\section*{Wavelength steering rate of a waveguide grating antenna}

\textbf{Student.} A silicon guide carries a nitride overlay grating and radiates into air. At a given wavelength and grating period, the effective index of the guide fixes the angle of the first-order beam. Why should the steering rate not follow from that index alone?

\textbf{Lecturer.} Because tuning the wavelength also changes the index, so its slope enters. At a given wavelength and angle, the index and its slope combine into the group index. The result to be derived is
\begin{equation}
\frac{d\theta}{d\lambda}=-\frac{n_g-\sin\theta}{\lambda\cos\theta}.
\label{eq:result}
\end{equation}
Here $\lambda$ is the vacuum wavelength, $n_g$ is the group index of the guided wave, and $\theta$ is the beam angle in air. The angle is in radians wherever it is differentiated.

\subsection*{Premises and conventions}

\textbf{Student.} Then state what you assume, so that I know what to attack.

\textbf{Lecturer.} There are five premises.
\begin{enumerate}
\item The guide is straight and runs along $z$. Its grating has $N\ge 2$ equal periods of length $\Lambda$, and $\Lambda$ stays fixed while the wavelength is tuned.
\item One guided wave travels towards $+z$, with time factor $e^{-i\omega t}$. From one period to the next its field is multiplied by $e^{i\beta\Lambda}e^{-\alpha\Lambda}$, where $\beta$ and $\alpha\ge 0$ are real. There is no backward wave.
\item Every period radiates the same pattern, scaled by the guided field that reaches it. The layers above and below the guide are the same for every period.
\item The observer is in air of refractive index 1, in the far field, and in the plane that contains the guide and the surface normal. The angle $\theta$ is measured from the normal and is positive towards $+z$.
\item The function $\beta(\omega)$ is differentiable, and the beam satisfies $|\theta|<\pi/2$.
\end{enumerate}
With $k_0=\omega/c=2\pi/\lambda$, the effective index is defined by
\begin{equation}
\beta=n_{\mathrm{eff}}k_0 .
\label{eq:neff}
\end{equation}

\textbf{Student.} Is this the index of the bare silicon guide?

\textbf{Lecturer.} No. Premise 2 defines $\beta$ through the wave in the complete periodic structure. The nitride teeth and the gaps between them are therefore included in $n_{\mathrm{eff}}$.

\subsection*{From the periods to a beam}

\textbf{Student.} I could write down a grating equation at once. What entitles me to use it for a wave that loses power along the way?

\textbf{Lecturer.} Add the contributions of the periods. Between neighbouring periods the guided wave gains the phase $\beta\Lambda$. The later period lies nearer to an observer at angle $\theta$, by the path $\Lambda\sin\theta$, and this removes the phase $k_0\Lambda\sin\theta$. The phase step at the observer is
\begin{equation}
\phi=\beta\Lambda-k_0\Lambda\sin\theta .
\label{eq:phase}
\end{equation}
By premise 3, the far-field amplitude is a common element pattern times the array sum
\begin{equation}
S=\sum_{n=0}^{N-1}a_n e^{in\phi},\qquad a_n=e^{-\alpha n\Lambda}>0 .
\label{eq:array}
\end{equation}
I define the beam direction as a direction in which $|S|$ reaches its largest possible value.

\textbf{Student.} The decay makes the early periods stronger. Could that pull the maximum of $|S|$ to another phase?

\textbf{Lecturer.} Compare $|S|^2$ with the square of the sum of the amplitudes. Multiplying out both squares gives
\begin{equation}
\Bigl(\sum_n a_n\Bigr)^2-|S|^2
=2\sum_{n<l}a_na_l\bigl[1-\cos\bigl((l-n)\phi\bigr)\bigr]\ge 0 .
\label{eq:bound}
\end{equation}
Each term on the right is nonnegative. The difference vanishes if and only if every term vanishes. The pair $n=0$, $l=1$ then requires $\cos\phi=1$, and this condition makes all the other terms vanish too. Hence the maxima lie at
\begin{equation}
\phi=2\pi m,\qquad m\ \mathrm{an\ integer}.
\label{eq:match}
\end{equation}
The amplitudes $a_n$ have dropped out of the condition. A change of $\alpha$ with wavelength therefore does not move these maxima.

\textbf{Student.} The full radiated intensity also contains the element pattern. Its slope could shift the peak of the product.

\textbf{Lecturer.} That is why the definition refers to $|S|$. Equation (\ref{eq:result}) is a statement about the direction in which all periods add in phase. If the element pattern is constant across the main lobe, the product peaks in the same direction.

\textbf{Student.} What about a flat oxide cladding between the grating and the air? Refraction at its surface bends the rays.

\textbf{Lecturer.} The cladding belongs to the element pattern. Shift one period, together with its surroundings, by $\Lambda$ along $z$. A flat, uniform cladding is unchanged by that shift, so the field in air is the same field moved by $\Lambda$. In the far field this movement contributes the phase $-k_0\Lambda\sin\theta$, where $\theta$ is the angle in air. Equation (\ref{eq:phase}) therefore needs no cladding index.

Now insert (\ref{eq:phase}) into (\ref{eq:match}) and divide by $k_0\Lambda=2\pi\Lambda/\lambda$:
\begin{equation}
\sin\theta=n_{\mathrm{eff}}-\frac{m\lambda}{\Lambda}.
\label{eq:orders}
\end{equation}
First-order emission means $m=1$ in this sign convention:
\begin{equation}
\sin\theta=n_{\mathrm{eff}}(\lambda)-\frac{\lambda}{\Lambda}.
\label{eq:first}
\end{equation}

\subsection*{Differentiating the beam condition}

\textbf{Student.} If I hold $n_{\mathrm{eff}}$ fixed, the derivative of the right side is $-1/\Lambda$. That looks like the whole answer.

\textbf{Lecturer.} It is the answer for an index of zero slope. In general both terms of (\ref{eq:first}) vary. The chain rule on the left and the sum rule on the right give
\begin{equation}
\cos\theta\,\frac{d\theta}{d\lambda}
=\frac{dn_{\mathrm{eff}}}{d\lambda}-\frac{1}{\Lambda}.
\label{eq:derivative}
\end{equation}
This is a total derivative along the path on which the beam condition stays satisfied.

\textbf{Student.} I see a slope and a period, but no group index.

\textbf{Lecturer.} The group index is defined by
\begin{equation}
n_g=c\,\frac{d\beta}{d\omega}=\frac{d\beta}{dk_0}.
\label{eq:groupdef}
\end{equation}
Use (\ref{eq:neff}) and the product rule:
\begin{equation}
n_g=n_{\mathrm{eff}}+k_0\frac{dn_{\mathrm{eff}}}{dk_0}.
\label{eq:product}
\end{equation}
Since $k_0=2\pi/\lambda$, we have $dk_0/d\lambda=-k_0/\lambda$. Hence $k_0\,d/dk_0=-\lambda\,d/d\lambda$, and
\begin{equation}
n_g=n_{\mathrm{eff}}-\lambda\frac{dn_{\mathrm{eff}}}{d\lambda},
\qquad
\frac{dn_{\mathrm{eff}}}{d\lambda}=\frac{n_{\mathrm{eff}}-n_g}{\lambda}.
\label{eq:slope}
\end{equation}
The period is removed with the beam condition itself. Solving (\ref{eq:first}) for $1/\Lambda$ gives
\begin{equation}
\frac{1}{\Lambda}=\frac{n_{\mathrm{eff}}-\sin\theta}{\lambda}.
\label{eq:period}
\end{equation}
Put both expressions into (\ref{eq:derivative}):
\begin{equation}
\cos\theta\,\frac{d\theta}{d\lambda}
=\frac{(n_{\mathrm{eff}}-n_g)-(n_{\mathrm{eff}}-\sin\theta)}{\lambda}
=-\frac{n_g-\sin\theta}{\lambda}.
\label{eq:cancel}
\end{equation}
The effective index cancels. Premise 5 ensures $\cos\theta>0$, so we may divide by it and obtain (\ref{eq:result}).

\subsection*{Does the effective index really disappear?}

\textbf{Student.} I object to the cancellation. If I change $n_{\mathrm{eff}}$ in (\ref{eq:first}), the angle changes, and the rate can change with it.

\textbf{Lecturer.} It can, if you keep the period. The effective index then acts through $\theta$. Now compare two antennas with the same $\lambda$, $\theta$ and $n_g$ but different effective indices. By (\ref{eq:period}) they need different periods. By (\ref{eq:result}) they have the same steering rate.

\textbf{Student.} There is a deeper ambiguity. In a periodic guide, the factor $e^{i\beta\Lambda}$ does not change when I add $2\pi/\Lambda$ to $\beta$. So which effective index did you use?

\textbf{Lecturer.} Let $p$ be an integer and relabel the wave by
\begin{equation}
\beta'=\beta+\frac{2\pi p}{\Lambda},\qquad
n_{\mathrm{eff}}'=n_{\mathrm{eff}}+\frac{p\lambda}{\Lambda}.
\label{eq:branch}
\end{equation}
In (\ref{eq:orders}) the same beam then carries the order number $m+p$. The added term in $\beta'$ does not depend on frequency, so
\begin{equation}
n_g'=\frac{d\beta'}{dk_0}=\frac{d\beta}{dk_0}=n_g .
\label{eq:branchgroup}
\end{equation}
The effective index depends on the labelling, while the group index and the angle do not. A steering rate must not depend on labels, and (\ref{eq:result}) meets this requirement.

\textbf{Student.} Then the formula should hold for the other orders as well.

\textbf{Lecturer.} It does. For order $m$, replace $1/\Lambda$ by $m/\Lambda$ in (\ref{eq:derivative}) and (\ref{eq:period}). The substitution in (\ref{eq:cancel}) is unchanged. Any order that radiates at the angle $\theta$ obeys the same expression, evaluated at its own angle.

\subsection*{The same result from a delay}

\textbf{Student.} The algebra works, but why should a group index appear in a steady beam? I connect it with pulses.

\textbf{Lecturer.} It measures how fast a phase changes with frequency, and steering asks for that change. Differentiate (\ref{eq:phase}) at fixed angle:
\begin{equation}
\left(\frac{\partial\phi}{\partial\omega}\right)_{\theta}
=\frac{\Lambda}{c}\,(n_g-\sin\theta).
\label{eq:delay}
\end{equation}
This is a time. The part $\Lambda n_g/c$ is the group delay along one period of the guide. The part $\Lambda\sin\theta/c$ is the time saved in air because the later period lies nearer to the observer. At fixed frequency,
\begin{equation}
\left(\frac{\partial\phi}{\partial\theta}\right)_{\omega}
=-\frac{\omega\Lambda}{c}\cos\theta .
\label{eq:turn}
\end{equation}
The beam keeps $\phi=2\pi m$, so the two changes of phase must add to zero:
\begin{equation}
\frac{\Lambda}{c}(n_g-\sin\theta)\,d\omega
-\frac{\omega\Lambda}{c}\cos\theta\,d\theta=0 .
\label{eq:balance}
\end{equation}
It follows that
\begin{equation}
\frac{d\theta}{d\omega}=\frac{n_g-\sin\theta}{\omega\cos\theta}.
\label{eq:frequency}
\end{equation}
Multiplying by $d\omega/d\lambda=-\omega/\lambda$ recovers (\ref{eq:result}).

\textbf{Student.} Where did the period go this time?

\textbf{Lecturer.} It multiplies both terms of (\ref{eq:balance}). A longer period increases the delay, but it increases the phase gained per unit of angle by the same factor.

\subsection*{Sign and angle dependence}

\textbf{Student.} Which way does the beam turn?

\textbf{Lecturer.} Take $n_g>1$. Then $n_g-\sin\theta>0$, and $\theta$ falls as $\lambda$ rises. A beam that leans forward first moves towards the normal. A beam that already leans backward moves farther back.

\textbf{Student.} The angle still appears in the formula. Can you say that the group index sets the rate?

\textbf{Lecturer.} At fixed $\lambda$ and $\theta$, the rate is a linear function of $n_g$, with no other property of the guide in it. We can also find a lower bound that holds at every angle. Define
\begin{equation}
G(\theta)=\frac{n_g-\sin\theta}{\cos\theta},
\qquad
\left|\frac{d\theta}{d\lambda}\right|=\frac{G}{\lambda}.
\label{eq:factor}
\end{equation}
At fixed $n_g$, the quotient rule gives
\begin{equation}
\frac{dG}{d\theta}
=\frac{-\cos^2\theta+(n_g-\sin\theta)\sin\theta}{\cos^2\theta}
=\frac{n_g\sin\theta-1}{\cos^2\theta}.
\label{eq:factorderivative}
\end{equation}
This derivative is negative for $\sin\theta<1/n_g$ and positive for $\sin\theta>1/n_g$. The minimum is therefore at $\sin\theta=1/n_g$. With $\cos\theta=\sqrt{1-1/n_g^2}$ there,
\begin{equation}
\left|\frac{d\theta}{d\lambda}\right|\ge\frac{\sqrt{n_g^2-1}}{\lambda}.
\label{eq:minimum}
\end{equation}
The group index thus sets the smallest steering rate available at a given wavelength.

\subsection*{A finite change of wavelength}

\textbf{Student.} A rate is a local quantity. What if I tune by several nanometres?

\textbf{Lecturer.} Then you need the index over that interval. Add the premise that $n_{\mathrm{eff}}$ is linear in $\lambda$ there. Let the subscript 0 mark values at the starting wavelength $\lambda_0$. From (\ref{eq:slope}),
\begin{equation}
n_{\mathrm{eff}}(\lambda)=n_{\mathrm{eff},0}
+(n_{\mathrm{eff},0}-n_g)\frac{\lambda-\lambda_0}{\lambda_0}.
\label{eq:linear}
\end{equation}
For a linear index, $n_{\mathrm{eff}}-\lambda\,dn_{\mathrm{eff}}/d\lambda$ is constant, so $n_g$ needs no subscript. From (\ref{eq:period}), taken at $\lambda_0$,
\begin{equation}
\frac{\lambda}{\Lambda}=\frac{\lambda_0}{\Lambda}
+(n_{\mathrm{eff},0}-\sin\theta_0)\frac{\lambda-\lambda_0}{\lambda_0}.
\label{eq:ratio}
\end{equation}
Subtract (\ref{eq:ratio}) from (\ref{eq:linear}) and use (\ref{eq:first}):
\begin{equation}
\sin\theta=\sin\theta_0-(n_g-\sin\theta_0)\frac{\lambda-\lambda_0}{\lambda_0}.
\label{eq:finite}
\end{equation}
Under this premise the sine of the angle is linear in wavelength. The angle itself follows by taking the inverse sine, provided the right side stays between $-1$ and $1$.

\subsection*{Numerical illustration at 1310 nm}

\textbf{Student.} Put numbers into it for the silicon guide with the nitride overlay.

\textbf{Lecturer.} We take a model antenna of that kind at $\lambda_0=$ 1310 nm. Its assumed period is 560 nm, its assumed effective index is 2.6, and its assumed group index is 4.2. The results belong to this model. The beam condition (\ref{eq:first}) gives
\begin{equation}
\sin\theta_0=2.6-\frac{1310}{560}=0.261,
\label{eq:angle}
\end{equation}
so the beam leaves at 15.11 degrees from the normal, leaning forward.

\textbf{Student.} Are there other beams in air?

\textbf{Lecturer.} For $m=0$, equation (\ref{eq:orders}) would require a sine of 2.6. For $m=2$ it would require a sine of $-$2.08. Both lie outside the interval from $-1$ to $1$. The required sine falls steadily with $m$, so every order other than the first is excluded.

The magnitude of the steering rate is
\begin{equation}
\left|\frac{d\theta}{d\lambda}\right|
=\frac{4.2-0.261}{(1310\ \mathrm{nm})\times 0.965}
=3.11\ \mathrm{mrad/nm}.
\label{eq:number}
\end{equation}
In degrees this is 0.178 degrees per nanometre, and the sign is negative: a longer wavelength turns the beam back towards the normal.

\textbf{Student.} And if I had ignored the slope of the effective index?

\textbf{Lecturer.} You would have put 2.6 in place of 4.2 and found 0.106 degrees per nanometre. The dispersion of the guided wave supplies the difference.

The magnitude of the steering rate is plotted against the beam angle at a fixed wavelength of 1310 nm, with the group index held at 4.2 on one curve and at 2.6 on the other. The larger group index gives the faster steering at every angle shown, and each curve has a minimum at a forward angle. The model antenna, marked by the vertical line, works close to the minimum of its curve, which lies at 13.8 degrees.

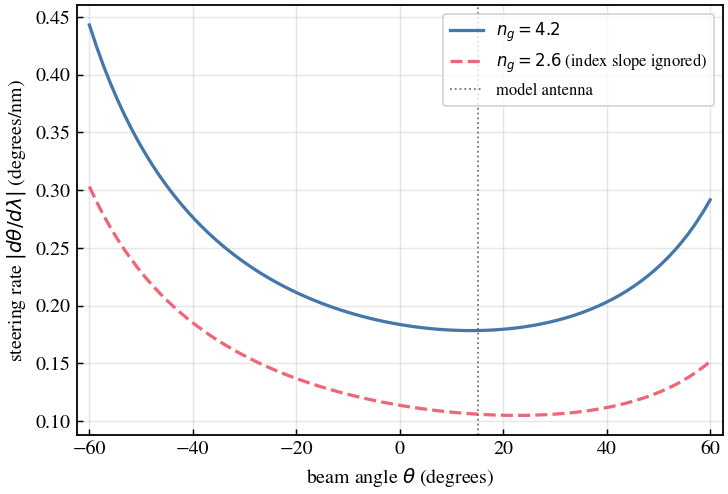

\textbf{Student.} Now raise the wavelength by 10 nm.

\textbf{Lecturer.} With a linear effective index, (\ref{eq:finite}) places the beam at 13.33 degrees. It has turned by 1.777 degrees. The local rate multiplied by 10 nm gives 1.785 degrees.